# Head-on Ni–Ni collision: closest approach and the Verlet step

**The question.** A Ni atom of 150 eV strikes a Ni atom at rest, head-on. I want the distance of closest approach $r_{\min}$ and the local stability limit that the collision puts on the time step $\Delta t$ of a Verlet integration.

**The model.** Two free classical atoms move on a line, and forces from neighbours are left out. Both have mass $m=$ 58.69 amu. Their separation is $r$, and they repel through the Born–Mayer potential

$$V(r)=A\,e^{-r/b},$$

with assumed parameters $A=$ 20000 eV and $b=$ 0.2 Å. The numbers below therefore belong to this model pair.

**Conventions.** $E_{\rm lab}=\tfrac12 mv^2$ is the projectile's energy before the collision, and $v$ is its speed then. Since the target is at rest, $v$ is also the initial relative speed, 22.2 km/s. The reduced mass is $\mu=m/2$. Time $t=0$ is the moment of closest approach. A cross marks quantities from the wrong attempt.

## First attempt: WRONG, kept for the record

At closest approach the atoms stop approaching each other. I took this to mean that all the kinetic energy had become potential energy:

$$A\,e^{-r_\times/b}=E_{\rm lab}\quad\Rightarrow\quad r_\times=b\ln\frac{A}{E_{\rm lab}}.$$

This gave $r_\times=$ 0.979 Å. For the trajectory I wrote

$$r_\times(t)=r_\times+2b\ln\cosh\frac{vt}{2b}.$$

The curvature of the potential at this distance is $V''(r_\times)=E_{\rm lab}/b^2$. With the reduced mass, the local angular frequency became

$$\omega_\times=\sqrt{\frac{E_{\rm lab}}{\mu b^2}}=\frac{v}{b}.$$

The Verlet condition $\omega\,\Delta t<2$ then gave

$$\Delta t<\frac{2b}{v},$$

or 1.80 fs. Both the distance and the limit are wrong.

## The symptom

I added up the energy at the supposed turning point. Momentum is conserved, so the centre of mass keeps moving at $v/2$. When the relative velocity vanishes, both atoms have this velocity, and together they carry

$$2\cdot\tfrac12 m\left(\frac v2\right)^2=\tfrac12E_{\rm lab}.$$

The wrong distance adds a potential energy of $E_{\rm lab}$. The total is $\tfrac32E_{\rm lab}$, or 225 eV, in a collision that began with 150 eV.

The whole wrong trajectory shows the same fault. Its relative speed is $v\tanh(vt/2b)$, so its relative kinetic and potential energies add up to

$$\tfrac12\mu\dot r_\times^2+V(r_\times(t))=\tfrac12E_{\rm lab}\left[1+\operatorname{sech}^2\frac{vt}{2b}\right].$$

This sum should be constant. Instead it doubles between the distant past and $t=0$.

Newton's equation fails too. The mass times acceleration of this trajectory, $\mu\ddot r_\times$, is half the force $-V'(r_\times(t))$ at every time.

## The faulty line

The faulty line is

$$A\,e^{-r_\times/b}=E_{\rm lab}.$$

The condition $\dot r=0$ stops the relative motion, but it does not stop the atoms. The energy available for compression is the kinetic energy of the relative motion. I had used the reduced mass in the frequency and the laboratory energy in the turning point, so the two steps described different energy budgets.

## Mended derivation

### 1. Separate the energy

For general masses, $m_1$ for the projectile and $m_2$ for the target, the centre of mass moves at $m_1v/(m_1+m_2)$. Subtracting its kinetic energy from $\tfrac12m_1v^2$ leaves

$$E_{\rm cm}=\tfrac12\mu v^2=\frac{m_2}{m_1+m_2}E_{\rm lab},\qquad \mu=\frac{m_1m_2}{m_1+m_2}.$$

For two Ni atoms $E_{\rm cm}=E_{\rm lab}/2$, which is 75 eV.

### 2. Find the turning point

Conservation of energy in the relative motion reads

$$\tfrac12\mu\dot r^2+A\,e^{-r/b}=E_{\rm cm}.$$

Setting $\dot r=0$ gives

$$r_{\min}=b\ln\frac{A}{E_{\rm cm}}.$$

For the model pair this is 1.12 Å.

### 3. Solve for the trajectory

I use $A=E_{\rm cm}e^{r_{\min}/b}$ to remove $A$ from the energy equation:

$$\dot r^2=v^2\left[1-e^{-(r-r_{\min})/b}\right].$$

Now let $u=e^{(r-r_{\min})/2b}$, so that $\dot u=u\dot r/2b$. On the outgoing branch,

$$\dot u=\frac{v}{2b}\sqrt{u^2-1},\qquad u(0)=1.$$

The solution that leaves the turning point is $u=\cosh(vt/2b)$. It is even in $t$, so it also describes the approach. Taking the logarithm,

$$r(t)=r_{\min}+2b\ln\cosh\frac{vt}{2b}.$$

The energy equation would also allow the atoms to remain at $u=1$. Newton's equation rules this out, because the force there is not zero. The moving solution satisfies it:

$$\mu\ddot r=\frac{\mu v^2}{2b}\operatorname{sech}^2\frac{vt}{2b}=\frac{E_{\rm cm}}{b}\operatorname{sech}^2\frac{vt}{2b}=\frac{V(r)}{b}=-V'(r).$$

### 4. Find the local frequency

Along the trajectory the curvature is

$$V''(r(t))=\frac{E_{\rm cm}}{b^2}\operatorname{sech}^2\frac{vt}{2b}.$$

It is largest at $t=0$, so closest approach sets the tightest local limit. There

$$\omega^2=\frac{V''(r_{\min})}{\mu}=\frac{E_{\rm cm}}{\mu b^2}=\frac{v^2}{2b^2},\qquad \omega=\frac{v}{\sqrt2\,b}.$$

### 5. Apply the Verlet condition

Each atom is advanced with the same $\Delta t$. Subtracting the two position updates gives a Verlet update for the separation, with mass $\mu$:

$$r_{n+1}=2r_n-r_{n-1}-\frac{\Delta t^2}{\mu}V'(r_n).$$

I hold the curvature at its value for closest approach. The difference $\delta_n$ between two neighbouring numerical trajectories then obeys

$$\delta_{n+1}-(2-\omega^2\Delta t^2)\,\delta_n+\delta_{n-1}=0.$$

The trial form $\delta_n=\lambda^n$ leads to

$$\lambda^2-(2-\omega^2\Delta t^2)\lambda+1=0.$$

There are three cases:

- **$\omega\Delta t<2$.** I write $\omega\Delta t=2\sin(\theta/2)$ with $0<\theta<\pi$. The roots are $e^{\pm i\theta}$, and $\delta_n$ stays bounded.
- **$\omega\Delta t=2$.** The double root $\lambda=-1$ allows $\delta_n=n(-1)^n$, which grows linearly.
- **$\omega\Delta t>2$.** I write $\omega\Delta t=2\cosh(q/2)$ with $q>0$. The roots are $-e^{\pm q}$, and one of them gives exponential growth.

The strict condition $\omega\Delta t<2$ therefore becomes

$$\boxed{\Delta t<\frac{2\sqrt2\,b}{v}}$$

For the Ni pair the limit is 2.55 fs. The strength $A$ has dropped out: at fixed $v$ and $b$, a larger $A$ moves the turning point outward but leaves the curvature there at $E_{\rm cm}/b^2$.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Potential energy at the turning point (eV) | 150 | 75 |
| Closest approach (Å) | 0.979 | 1.12 |
| Limit on the time step (fs) | 1.80 | 2.55 |

The distance is too small by $b\ln2$, or 0.139 Å. That is 12.4 percent of the mended value. The time-step limit is too small by a factor $\sqrt2$, which is a shortfall of 29.3 percent.

A trial step of 2 fs shows how this changes a decision. The wrong frequency gives $\omega_\times\Delta t=$ 2.22, so I would have rejected the step as unstable. The mended frequency gives $\omega\Delta t=$ 1.57, which meets the local stability condition.

The slip also shifts the timing. Long before the collision the mended trajectory approaches the straight line

$$r\simeq r_{\min}-2b\ln2+v|t|.$$

If the wrong trajectory is matched to the same incoming line, its smaller turning distance delays closest approach by $b\ln2/v$, or 0.624 fs.

Matching the wrong trajectory to the same incoming line gives the two curves of $r$ against $t$ plotted here, with $E_{\rm lab}=$ 150 eV, $A=$ 20000 eV and $b=$ 0.2 Å held fixed; $t=0$ is the mended closest approach. The curves merge on the way in, but the wrong one turns later and at a smaller separation, and it stays behind on the way out.

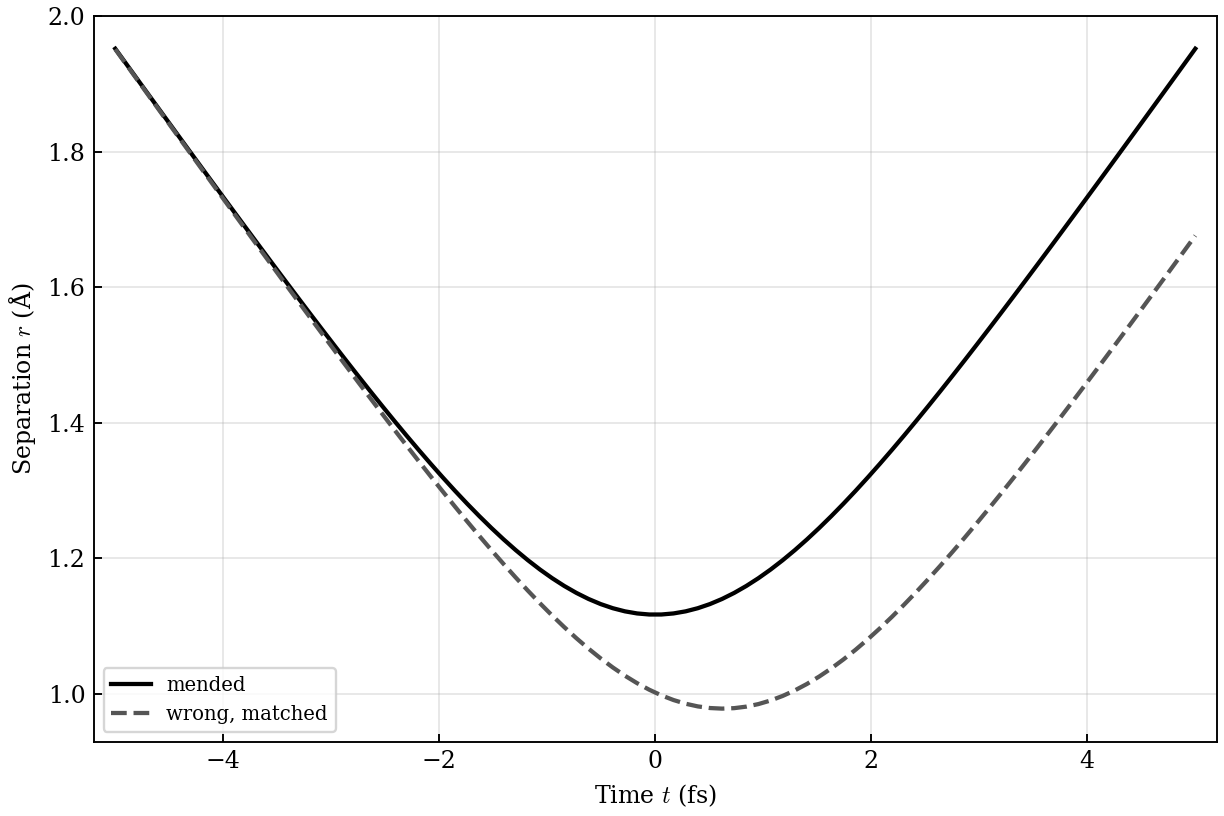

For unequal masses the same comparison gives

$$r_\times-r_{\min}=-b\ln\left(1+\frac{m_1}{m_2}\right),\qquad \frac{\Delta t_\times}{\Delta t_{\lim}}=\sqrt{\frac{m_2}{m_1+m_2}},$$

where $\Delta t_\times$ and $\Delta t_{\lim}$ are the two limits. The error grows with the projectile's mass relative to the target's.

## Stability does not resolve the collision

The potential energy follows $E_{\rm cm}\operatorname{sech}^2(vt/2b)$. It stays above half its peak for a time

$$W=\frac{4b}{v}\operatorname{arcosh}\sqrt2,$$

which is 3.17 fs here. This is less than twice the stability limit, so a run with its step at the limit places at most two force evaluations inside that interval. If I ask for 20 steps across it, I need $\Delta t=W/$20, or 0.159 fs.

I therefore keep two separate entries in my notes: $2\sqrt2\,b/v$ as the local stability bound, and a chosen fraction of $W$ as the sampling step. Both use the initial relative speed. The turning point uses $E_{\rm cm}$.